## Why do the contact drops not appear in the gated four-probe current law?

**Question**

My device is an n-channel oxide-semiconductor thin-film transistor of width $W$, with two narrow metal voltage probes touching the channel between source and drain. The probes are a distance $L_{12}$ apart and read $V_1$ and $V_2>V_1$ while a current $I$ flows at gate voltage $V_G$. I want to extract the mobility $\mu$ from

$$I=\frac{W\mu C_i}{2L_{12}}\left[(V_G-V_T-V_1)^2-(V_G-V_T-V_2)^2\right],\tag{1}$$

where $C_i$ is the gate capacitance per area and $V_T$ the threshold voltage.

My source and drain contacts take up unknown parts of the applied voltage, and these losses need not be proportional to the current. How can the formula contain neither of them? Can it be derived in two ways that are not rearrangements of each other, and what does each way assume?

**Answer**

Equation (1) is a property of the piece of channel between the probes. The contacts help to decide which values $I$, $V_1$ and $V_2$ take, but you measure all three, and the piece between the probes imposes one relation on them however they came about.

The first derivation below finds the charge at each point and integrates a differential equation along the channel. The second balances the total forces on the electrons between the probes and does not need to know how they are distributed.

### Model and conventions

Let $x$ run from the source edge of the channel ($x=0$) to the drain edge ($x=L$). The gate is the plane $z=0$, the dielectric fills $0<z<d$, and the channel is a thin sheet at $z=d$. The probes are at $x_1$ and $x_2=x_1+L_{12}$. Voltages are measured from the source terminal, and the drain terminal is at $V_D$. Electrons move toward $+x$. The current $I$ is counted positive when conventional current flows from drain to source. A prime means $d/dx$.

Both derivations use the following premises for $x_1\le x\le x_2$.

1. The state is steady and uniform across the width. No current enters the gate dielectric or the probes.
2. The dielectric is linear, isotropic, uniform and free of charge, with permittivity $\varepsilon$, so that $C_i=\varepsilon/d$. The gate is an equipotential at the electrostatic potential $\Phi=V_G-V_{FB}$, where the flat-band voltage $V_{FB}$ is a constant.
3. The sheet holds mobile electrons of charge $-Q(x)$ per area, with $Q>0$ (accumulation), and a uniform fixed charge $\sigma_f$ per area. No electric flux leaves the sheet on the side facing away from the gate.
4. The electrons drift with velocity $v=-\mu E_x$ at constant $\mu$. Diffusion and shifts of the Fermi level relative to the band edge are left out, so one function $V(x)$ is both the electrostatic potential of the sheet and its local voltage.
5. The probes are narrow enough to count as points, do not disturb the field, and read $V_1=V(x_1)$ and $V_2=V(x_2)$.

The net sheet charge is $\sigma=\sigma_f-Q$. By premise 3, Gauss's law for a pillbox around the sheet relates it to the field just inside the dielectric:

$$\varepsilon E_z(x,d)=-\sigma(x).\tag{2}$$

By premise 1, charge conservation makes the current

$$I=WQ(x)\,v(x)\tag{3}$$

the same at every $x$ between the probes. Finally, define the threshold voltage and the local overdrive by

$$V_T=V_{FB}-\frac{\sigma_f}{C_i},\qquad U(x)=V_G-V_T-V(x)=\Phi-V(x)+\frac{\sigma_f}{C_i},\tag{4}$$

and write $U_1=U(x_1)$ and $U_2=U(x_2)$. The bracket in (1) is then $U_1^2-U_2^2$.

### Derivation 1: local charge control, integrated along the channel

**The charge at each point.** The potential $\varphi(x,z)$ in the dielectric obeys Laplace's equation,

$$\partial_x^2\varphi+\partial_z^2\varphi=0,\qquad \varphi(x,0)=\Phi,\qquad \varphi(x,d)=V(x).$$

This route adds the gradual-channel premise: at every point between the probes, $V$ varies so slowly on the scale of $d$ that the term $\partial_x^2\varphi$ may be dropped. The potential is then linear in $z$,

$$\varphi=\Phi+(V-\Phi)\frac{z}{d},\qquad E_z=\frac{\Phi-V}{d}.$$

Inserting this field in (2) gives $Q-\sigma_f=C_i(\Phi-V)$, or with (4),

$$Q(x)=C_i\,U(x).\tag{5}$$

Each slice of the channel is thus a parallel-plate capacitor charged by its own overdrive. For $V_2>V_1$, accumulation at both probes requires $V_2<V_G-V_T$.

**The current at each point.** Along the sheet $E_x=-V'$, so $v=\mu V'$. Equations (3) and (5) give

$$I=W\mu C_i\,U\,V'.\tag{6}$$

Because $V_G$ and $V_T$ do not depend on $x$, we have $V'=-U'$, and (6) becomes

$$\frac{d(U^2)}{dx}=-\frac{2I}{W\mu C_i}.$$

**Integration.** The right side is a constant, so the square of the overdrive falls linearly along the channel. Starting from the first probe,

$$U(x)^2=U_1^2-\frac{2I}{W\mu C_i}\,(x-x_1).\tag{7}$$

Setting $x=x_2$ and solving for the current gives

$$I=\frac{W\mu C_i}{2L_{12}}\left(U_1^2-U_2^2\right),$$

which is (1).

**Where the contacts went.** The straight line (7) has two constants, its height and its slope. A change of either contact can change both. The height, however, is fixed by the reading $V_1$, and the slope by the measured current. The second reading $V_2$ then has no freedom left, and (1) expresses that fact. No equation for the region outside the probes was used, so the contacts may be nonlinear and unequal, and the channel may even be pinched off beyond $x_2$.

### Derivation 2: force balance with the Maxwell stress

This route does not use (5), (6) or (7). It computes the total drag on the electrons between the probes from the current, and the total electric force on them from the field on the boundary of a box. All forces are per unit width and along $x$.

**The total drag.** Let $e$ be the elementary charge. The drift law says that the electric force $-eE_x$ on an electron is balanced by a drag force $-ev/\mu$. There are $Q/e$ electrons per area, so the drag per area has magnitude $Qv/\mu$. By (3) this equals $I/(W\mu)$: where the electrons are fewer they move faster, and the drag per area stays the same. The total electric force $F$ on the electrons between the probes must therefore be

$$F=\int_{x_1}^{x_2}\frac{Qv}{\mu}\,dx=\frac{I\,L_{12}}{W\mu}.\tag{8}$$

**A conservation law for the field.** In the dielectric, define the Maxwell stress components

$$T_{xx}=\frac{\varepsilon}{2}\left(E_x^2-E_z^2\right),\qquad T_{xz}=\varepsilon E_xE_z.$$

Differentiating and collecting terms gives

$$\partial_xT_{xx}+\partial_zT_{xz}=\varepsilon E_x\left(\partial_xE_x+\partial_zE_z\right)+\varepsilon E_z\left(\partial_zE_x-\partial_xE_z\right)=0.$$

The first bracket vanishes because the dielectric holds no charge, and the second because an electrostatic field has no curl. By the divergence theorem, the outward flux of $(T_{xx},T_{xz})$ through the boundary of the rectangle $x_1<x<x_2$, $0<z<d$ is zero.

**The four sides.** On the gate $E_x=0$, since the gate is an equipotential, and this side contributes nothing.

On the side next to the channel, (2) gives $T_{xz}=-\sigma E_x$. The tangential field is continuous through the sheet, so this side contributes minus the force on the whole sheet charge between the probes.

For the two end faces, define

$$S(x)=-\int_0^dT_{xx}\,dz=\frac{\varepsilon}{2}\int_0^d\left(E_z^2-E_x^2\right)dz.\tag{9}$$

The face at $x_2$ has its outward normal along $+x$ and contributes $-S(x_2)$. The face at $x_1$ contributes $+S(x_1)$. Setting the sum of the four sides to zero gives

$$\int_{x_1}^{x_2}\sigma E_x\,dx=S(x_1)-S(x_2).\tag{10}$$

**Removing the fixed charge.** Part of the force (10) acts on the fixed charge and is taken up by the solid. Since $\sigma_f$ is uniform, that part is

$$\sigma_f\int_{x_1}^{x_2}E_x\,dx=-\sigma_f\,(V_2-V_1).$$

The remainder is the force $F$ on the electrons. Equating it to (8) yields

$$\frac{I\,L_{12}}{W\mu}=S(x_1)-S(x_2)+\sigma_f\,(V_2-V_1).\tag{11}$$

Up to here, premises 1 to 5 have been enough, and nothing has been said about slow variation.

**The field at the probes.** Now add the premise that the field is gradual in the two planes $x=x_1$ and $x=x_2$. In those planes $E_z=(\Phi-V)/d$ is independent of $z$, and the term $E_x^2$ in (9) is dropped. Then $S=\tfrac12C_i(\Phi-V)^2$ at each probe, and

$$\frac{I\,L_{12}}{W\mu}=\frac{C_i}{2}\left[(\Phi-V_1)^2-(\Phi-V_2)^2\right]+\sigma_f\,(V_2-V_1).$$

Expanding the squares of (4) shows that

$$U_1^2-U_2^2=(\Phi-V_1)^2-(\Phi-V_2)^2+\frac{2\sigma_f}{C_i}\,(V_2-V_1).$$

The right side of the force balance is therefore $\tfrac12C_i(U_1^2-U_2^2)$, and

$$I=\frac{W\mu C_i}{2L_{12}}\left(U_1^2-U_2^2\right),$$

which is again (1).

The quantity $\tfrac12C_iU^2$, which combines the integrated field stress $S$ and the fixed-charge term, acts as a force per unit width on each end of the segment, and the difference between the two ends pushes the electrons against their drag. The contacts lie outside the box and act on its contents through the fields on its faces, which the probe readings determine.

### What each route assumes

Both routes rest on premises 1 to 5. They differ in where the field must be gradual and in what they deliver.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Gradual field | at every point between the probes | in the two probe planes |
| Local relation $Q=C_iU$ | needed throughout | not used |
| Role of the dielectric | supplies a local capacitance | carries a stress without divergence |
| Role of uniform $\sigma_f$ | makes $U'=-V'$ | makes the force on the fixed charge a function of $V_2-V_1$ |
| Further result | the profile (7) | the balance (11) for a field that is not gradual |

These differences decide how each route can be extended.

**Route 1 accepts a mobility that depends on the overdrive.** If $\mu=\mu(U)$, equation (6) still separates, and

$$I=\frac{WC_i}{L_{12}}\int_{U_2}^{U_1}\mu(U)\,U\,dU.$$

For the model law $\mu=\mu_*(U/U_*)^\gamma$, with constants $\mu_*$, $U_*$ and $\gamma\ge0$, this gives

$$I=\frac{W\mu_*C_i}{(\gamma+2)L_{12}U_*^{\gamma}}\left(U_1^{\gamma+2}-U_2^{\gamma+2}\right).$$

Within this family, the difference of squares belongs to $\gamma=0$. Call $\mu_{4p}$ the number obtained by solving (1) for the mobility. For any $\mu(U)$, the integral above shows that $\mu_{4p}$ is the average of $\mu(U)$ between $U_2$ and $U_1$ with weight $U$.

**Route 2 accepts abrupt changes between the probes.** Let the mobility be any positive function $\mu(x)$. The electric force is calculated as before, while the drag (8) becomes $(I/W)\int dx/\mu(x)$. Hence (1) holds with

$$\frac{1}{\mu_{4p}}=\frac{1}{L_{12}}\int_{x_1}^{x_2}\frac{dx}{\mu(x)}.\tag{12}$$

Route 1 gives the same harmonic mean when the potential varies slowly everywhere. Route 2 proves it even if $\mu$ changes over a distance as short as $d$, where (5) is no longer justified, provided the field in the probe planes stays gradual. It follows that an obstacle outside the probes drops out of $\mu_{4p}$, whereas a strip of low mobility between them is counted.

**Route 2 gives the first correction to its own premise.** Carry the solution of Laplace's equation one order further in $d$:

$$\varphi=\Phi+(V-\Phi)\frac{z}{d}+V''\,\frac{z\,(d^2-z^2)}{6d}+\dots$$

The added term vanishes at $z=0$ and $z=d$, and its second $z$ derivative cancels the $V''z/d$ that was dropped earlier. Because it vanishes at both ends, its cross term in $\int E_z^2\,dz$ integrates to zero. The leading longitudinal field $E_x=-V'z/d$ gives $\int E_x^2\,dz=V'^2d/3$. To second order in $d$, therefore,

$$S=\frac{C_i}{2}\left[(\Phi-V)^2-\frac{d^2}{3}V'^2\right].$$

By (11), the bracket in (1) gains the term $\tfrac13d^2\left[V'(x_2)^2-V'(x_1)^2\right]$. For constant mobility the slopes may be taken at this order from (7), which gives $V'=(U_1^2-U_2^2)/(2L_{12}U)$. At given probe readings the current (1) is then multiplied by $1+\delta$, with

$$\delta=\frac{d^2}{12L_{12}^2}\left(\frac{U_1}{U_2}-\frac{U_2}{U_1}\right)^2.\tag{13}$$

The expansion parameter is $V'd/U$, since (7) gives $V''d^2/U=(V'd/U)^2$. It is largest at the second probe, where it equals $\eta=d\,(U_1^2-U_2^2)/(2L_{12}U_2^2)$. Equation (13) rests on premises 1 to 5 and on two more. The first is that each probe lies many dielectric thicknesses from any contact edge or other abrupt feature, far enough that the field for $x_1\le x\le x_2$ is given by the series in $d$. The second is $\eta\ll1$, which is met when $d\,(U_1/U_2)^2\ll L_{12}$. In that range $\delta=\tfrac13(\eta\,U_2/U_1)^2$ is small.

**Both routes tolerate a common probe offset.** Suppose both probes read too high by the same constant $b$. Since $V_G-V_T-V_j=V_G-(V_T-b)-(V_j+b)$ for $j=1,2$, the readings obey (1) with the same mobility and the threshold $V_T-b$.

### Extracting the mobility, threshold and contact drops

Factor the difference of squares in (1), and write $\bar V=(V_1+V_2)/2$. The measured sheet conductance is then

$$G\equiv\frac{I\,L_{12}}{W\,(V_2-V_1)}=\mu C_i\left(V_G-\bar V-V_T\right).\tag{14}$$

No expansion in $V_2-V_1$ was made. A plot of $G$ against $V_G-\bar V$ is a straight line of slope $\mu C_i$ that crosses zero at $V_T$. Plotted against $V_G$ alone, $G$ has the slope $\mu C_i(1-d\bar V/dV_G)$, which depends on the contacts through $\bar V$.

To obtain the contact drops themselves, add the premise that the assumptions of route 1 hold over the whole channel. Then (7) extends to both edges:

$$U(0)^2=U_1^2+\frac{x_1}{L_{12}}\left(U_1^2-U_2^2\right),\qquad U(L)^2=U_2^2-\frac{L-x_2}{L_{12}}\left(U_1^2-U_2^2\right).$$

With the positive roots, the voltages lost at source and drain are

$$\Delta_S=V_G-V_T-U(0),\qquad \Delta_D=V_D-(V_G-V_T)+U(L).\tag{15}$$

### A model device with three kinds of contact

Take a model oxide transistor with $W$ = 100 µm and $L$ = 50 µm, and probes at $x_1$ = 15 µm and $x_2$ = 35 µm. Assume a dielectric of thickness 50 nm and relative permittivity 4, so that $C_i$ = 70.8 nF/cm². Assume also $\mu$ = 10 cm²/(V s) and $V_T$ = 1 V. The bias is $V_G$ = 6 V and $V_D$ = 2 V. Compare three assumed pairs of contacts:

- **A:** no loss at either contact.
- **B:** $\Delta_S=\Delta_D=R_cI$, with an assumed $R_c$ = 100 kΩ.
- **C:** the same drain contact as in B, and a nonlinear source contact $\Delta_S=V_0\,\operatorname{arsinh}(I/I_0)$, with assumed $V_0$ = 0.2 V and $I_0$ = 0.1 µA.

In each case the current solves

$$I=\frac{W\mu C_i}{2L}\left[(V_G-V_T-\Delta_S)^2-(V_G-V_T-V_D+\Delta_D)^2\right],$$

and the probe potentials follow from the linear fall of $U^2$. For comparison, define a two-terminal mobility by ignoring the drops, that is, by putting $0$, $V_D$ and $L$ in place of $V_1$, $V_2$ and $L_{12}$ in (1):

$$\mu_{2t}=\frac{I\,L}{WC_i\,(V_G-V_T-V_D/2)\,V_D}.$$

| Quantity | A | B | C |
|---|---|---|---|
| $I$ (µA) | 11.3 | 5.31 | 3.92 |
| $\Delta_S$ (V) | 0 | 0.531 | 0.872 |
| $\Delta_D$ (V) | 0 | 0.531 | 0.392 |
| $V_1$ (V) | 0.506 | 0.791 | 1.08 |
| $V_2$ (V) | 1.29 | 1.16 | 1.37 |
| $\mu_{2t}$ (cm²/(V s)) | 10 | 4.69 | 3.46 |
| $\mu_{4p}$ (cm²/(V s)) | 10 | 10 | 10 |

In cases B and C the contacts cut the current, and with it $\mu_{2t}$, to less than half of the value in A. The probe readings shift along with the current, and (1) returns the model's mobility in all three cases.

The plot below follows the extracted mobilities as the gate voltage is varied, with $V_D$ = 2 V and the contact laws held fixed. In cases B and C, $\mu_{2t}$ falls with rising $V_G$, because the channel conducts better and the contacts take a larger share of the applied voltage. The four-probe value $\mu_{4p}$ stays at the model's 10 cm²/(V s) for all three pairs of contacts.

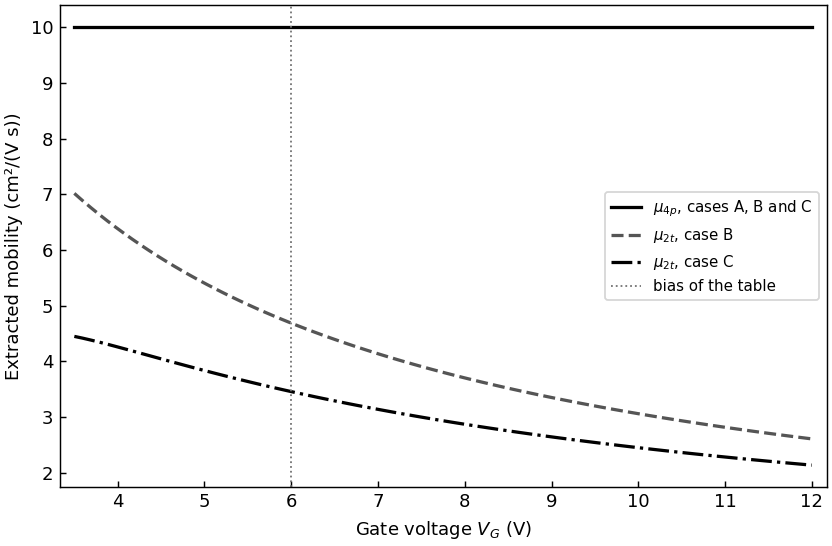

The threshold need not be known beforehand. In case C, the bias above gives $G$ = 2.67 µS at $V_G-\bar V$ = 4.77 V. Raising the gate to 9 V gives $G$ = 4.82 µS at $V_G-\bar V$ = 7.80 V. The line (14) through these two points yields $\mu$ = 10 cm²/(V s) and $V_T$ = 1 V. At the first bias, (15) then recovers $\Delta_S$ = 0.872 V and $\Delta_D$ = 0.392 V without any knowledge of the contact laws. The correction (13) at that bias is $\delta$ = 1.3 × 10⁻⁸.

Finally, place an obstacle between the probes: a strip across the full width, of assumed length $\ell$ = 100 nm and assumed mobility $\mu_b$ = 0.1 cm²/(V s), with the field in the probe planes still gradual. Equation (12) becomes

$$\frac{1}{\mu_{4p}}=\frac{1-\ell/L_{12}}{\mu}+\frac{\ell/L_{12}}{\mu_b},$$

so this strip, which covers 0.50 % of the probe spacing, lowers the model's four-probe mobility to 6.69 cm²/(V s).